# Excimer-to-monomer ratio against temperature: where does the ground-state repulsion go?

## The system and the question

An aromatic solute M is dissolved in a liquid. An excited molecule M\* can join an unexcited one to form an excimer D\*, which can emit, decay without light, or fall apart again:

$$\mathrm{M^*}+\mathrm{M}\;\underset{k_{MD}}{\overset{k_{DM}}{\rightleftharpoons}}\;\mathrm{D^*}$$

**Conventions.** $k_{FM}$ and $k_{FD}$ are the radiative rate constants of M\* and D\*. $k_D$ is the total decay constant of D\* without dissociation. $I_M$ and $I_D$ are photon rates, each integrated over its whole band. $\Delta H$ belongs to the association M\* + M → D\*, so a bound excimer has $\Delta H<0$.

**Premises.** Excitation is steady and weak, so $[\mathrm M]$ is constant. $[\mathrm M]$, $k_D$ and $k_{FD}/k_{FM}$ do not depend on temperature. The other two constants follow Arrhenius laws with fixed prefactors:

$$k_{DM}=A_{DM}e^{-E_{DM}/RT},\qquad k_{MD}=A_{MD}e^{-E_{MD}/RT},\qquad \Delta H=E_{DM}-E_{MD}.$$

**Data of the model.** The monomer 0–0 line is given at 27000 cm⁻¹ and the excimer band maximum at 21000 cm⁻¹. The remaining parameters are assumed:

- association barrier $E_{DM}$ = 15 kJ/mol
- dissociation prefactor $A_{MD}$ = 1.0 × 10¹⁶ s⁻¹
- excimer decay constant $k_D$ = 1.5 × 10⁷ s⁻¹
- energy of two ground-state molecules held in the excimer geometry, relative to two separated ones: $\tilde\nu_{rep}$ = 2600 cm⁻¹

**Question.** At which temperature does $I_D/I_M$ peak, and does the peak lie between 200 K and 400 K?

## The kinetic part

In the steady state, D\* is formed as fast as it is lost:

$$k_{DM}[\mathrm M][\mathrm{M^*}]=(k_D+k_{MD})[\mathrm{D^*}].$$

Since $I_D/I_M=k_{FD}[\mathrm{D^*}]/(k_{FM}[\mathrm{M^*}])$,

$$\frac{I_D}{I_M}=\frac{k_{FD}}{k_{FM}}\,\frac{k_{DM}[\mathrm M]}{k_D+k_{MD}}.$$

> **Stop and predict.** Plot $\ln(I_D/I_M)$ against $1/T$. What are the slopes when dissociation is much slower than decay, and when it is much faster?

Differentiate, using $dk_{MD}/d(1/T)=-(E_{MD}/R)\,k_{MD}$:

$$\frac{d\ln(I_D/I_M)}{d(1/T)}=\frac{1}{R}\left(-E_{DM}+f\,E_{MD}\right),\qquad f=\frac{k_{MD}}{k_D+k_{MD}}.$$

- Low-temperature regime, $k_{MD}\ll k_D$: $f\to0$ and the slope tends to $-E_{DM}/R$.
- High-temperature regime, $k_{MD}\gg k_D$: $f\to1$ and the slope tends to $(E_{MD}-E_{DM})/R=-\Delta H/R$, which is positive.

The slope vanishes at $f=E_{DM}/E_{MD}$, that is, at

$$\frac{k_{MD}}{k_D}=\frac{E_{DM}}{-\Delta H}.$$

The second derivative is $-(E_{MD}/R)^2f(1-f)<0$, so this point is a maximum and there is no other. Inserting the Arrhenius law for $k_{MD}$ gives its temperature,

$$T_{max}=\frac{E_{DM}-\Delta H}{R\,\ln\!\left[\dfrac{A_{MD}\,(-\Delta H)}{k_D\,E_{DM}}\right]},$$

provided that $E_{DM}>0$, $\Delta H<0$ and the logarithm is positive. What is still missing is $\Delta H$, and the two bands are to supply it.

## Attempt (wrong: do not use its result)

*This attempt contains an error. Try to find it before the next section.*

The excimer emits at a lower wavenumber than the monomer because it is stabilised by its binding. The shift of the band is therefore the binding energy:

$$-\Delta H=N_Ahc_0\,(\tilde\nu_M-\tilde\nu_D),$$

with $c_0$ the speed of light. The numbers follow:

- $\Delta H$ = −71.8 kJ/mol
- $E_{MD}=E_{DM}-\Delta H$ = 86.8 kJ/mol
- $T_{max}$ = 477 K

**Wrong answer:** the peak lies above 400 K, and the ratio rises with temperature over the whole range.

## The symptom

Two readings of $I_D/I_M$ are given for the model, on a common scale: 2.0 at 360 K and 0.59 at 400 K.

> **Stop and predict.** Which way should the ratio move between these temperatures according to the attempt?

It should rise. The attempt predicts that the reading at 400 K is 1.65 times the one at 360 K. The readings give a factor of 0.295. The ratio falls, so the peak has already been passed.

In the attempt, $k_{MD}/k_D$ is merely 0.00311 at 400 K. Dissociation is then far too slow to pull the ratio down. Since $E_{DM}$, $A_{MD}$ and $k_D$ are fixed by the model, suspicion falls on $\Delta H$.

A second check needs no kinetics. Start from M\* + M at $\tilde\nu_M$, go down by the attempt's binding energy, and emit to the ground-state pair in the same geometry. That pair lies at $\tilde\nu_{rep}$, not at zero. The emission would appear at

$$\tilde\nu_M-(\tilde\nu_M-\tilde\nu_D)-\tilde\nu_{rep}=\tilde\nu_D-\tilde\nu_{rep},$$

which is 18400 cm⁻¹ instead of the given 21000 cm⁻¹. The attempt contradicts the very band position it started from, and the mismatch equals the repulsion.

## The faulty line

The faulty line is

$$-\Delta H=N_Ahc_0\,(\tilde\nu_M-\tilde\nu_D).$$

It treats the emission of the excimer as if it ended on two separated molecules. The kinetic formulas are sound, but they were fed a binding energy that also contains the ground-state repulsion.

## The mended derivation

**Premises for the energies.** The nuclei do not move during emission, and the excimer band maximum is the vertical transition from the excimer's energy minimum. Zero-point and thermal contributions to the association enthalpy are set to zero, as is any separate relaxation of the solvent. Then $-\Delta H=N_Ahc_0\tilde\nu_B$, where $\tilde\nu_B$ is the binding energy of the excimer as a wavenumber.

> **Stop and predict.** Take two separated ground-state molecules as zero. Write down the energies of M\* + M, of D\*, and of the pair just after the excimer has emitted.

| State | Energy as a wavenumber |
|---|---|
| M + M, separated | $0$ |
| M\* + M, separated | $\tilde\nu_M$ |
| D\* at its minimum | $\tilde\nu_M-\tilde\nu_B$ |
| M + M in the excimer geometry | $\tilde\nu_{rep}$ |

The excimer emission connects the last two rows:

$$\tilde\nu_D=\tilde\nu_M-\tilde\nu_B-\tilde\nu_{rep}.$$

The band shift is thus a sum of two terms, $\tilde\nu_M-\tilde\nu_D=\tilde\nu_B+\tilde\nu_{rep}$. Solving for the binding energy gives the mended line:

$$\boxed{-\Delta H=N_Ahc_0\,(\tilde\nu_M-\tilde\nu_D-\tilde\nu_{rep})}$$

> **Stop and predict.** The mended $-\Delta H$ is smaller than before. Does the peak move to lower or to higher temperature?

A smaller $-\Delta H$ lowers $E_{MD}$, so dissociation overtakes decay earlier. The numbers confirm a move to lower temperature:

- $\Delta H$ = −40.7 kJ/mol
- $E_{MD}$ = 55.7 kJ/mol
- $k_{MD}/k_D=E_{DM}/(-\Delta H)$ = 0.369 at the peak
- $T_{max}$ = 314 K

**Answer:** the peak lies inside the range from 200 K to 400 K.

Now repeat the test that the attempt failed. Between 360 K and 400 K the mended model predicts a factor of 0.295, and the readings give 0.295.

## The size of the error

The slip makes $-\Delta H$ too large by $N_Ahc_0\tilde\nu_{rep}$ = 31.1 kJ/mol, which is 76.5 % of the correct value. It moves the peak up by 163 K.

The ratio itself is affected through $k_{MD}$ alone. With a prime for the attempt's value,

$$\frac{(I_D/I_M)'}{I_D/I_M}=\frac{k_D+k_{MD}}{k_D+k_{MD}'},\qquad k_{MD}'=k_{MD}\,e^{-N_Ahc_0\tilde\nu_{rep}/RT}.$$

> **Stop and predict.** At which end of the temperature range does the slip hide?

| $T$ / K | correct $k_{MD}/k_D$ | attempt's ratio divided by correct ratio |
|---|---|---|
| 200 | 1.92 × 10⁻⁶ | 1.00 |
| 250 | 0.00156 | 1.00 |
| 300 | 0.135 | 1.14 |
| 350 | 3.28 | 4.28 |
| 400 | 35.8 | 36.7 |

It hides at the cold end. There $k_{MD}\ll k_D$, the slope is governed by $E_{DM}$, and $\Delta H$ drops out. Readings from the first two rows could not reveal the slip at three-figure precision. At the hot end dissociation controls the ratio, and the error is largest.

Temperature is varied along the horizontal axis, and $I_D/I_M$ is plotted for the mended model and for the attempt, with $E_{DM}$ = 15 kJ/mol, $A_{MD}$ = 1.0 × 10¹⁶ s⁻¹ and $k_D$ = 1.5 × 10⁷ s⁻¹ held fixed. Both curves share one scale, chosen so that the mended one passes through the reading at 360 K. They coincide at the cold end and then separate: the mended curve peaks at 314 K and falls through the second reading, while the attempt's curve climbs until 477 K.

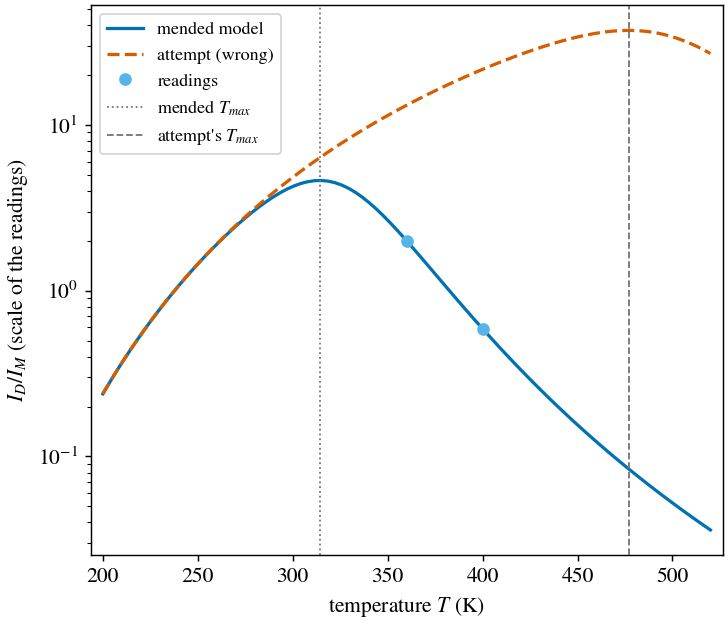

## Check yourself

**Problem.** Find the temperature at which $k_{MD}=k_D$ in the mended model. If you multiplied the local slope there by $R$, would you obtain $-\Delta H$?

**Solution.** Setting $k_{MD}=k_D$ gives

$$T=\frac{E_{MD}}{R\ln(A_{MD}/k_D)},$$

which is 330 K. Here $f=\tfrac12$, so $R$ times the slope is $\tfrac12E_{MD}-E_{DM}$ = 12.8 kJ/mol. This falls short of $-\Delta H$ = 40.7 kJ/mol, because the high-temperature regime requires $k_{MD}\gg k_D$. At 400 K the same product is 39.2 kJ/mol, much closer to the limit.

If $-\Delta H$ is known from the high-temperature slope, the mended line can be read in reverse: the band shift minus the binding energy yields the ground-state repulsion,

$$N_Ahc_0\,\tilde\nu_{rep}=N_Ahc_0\,(\tilde\nu_M-\tilde\nu_D)+\Delta H.$$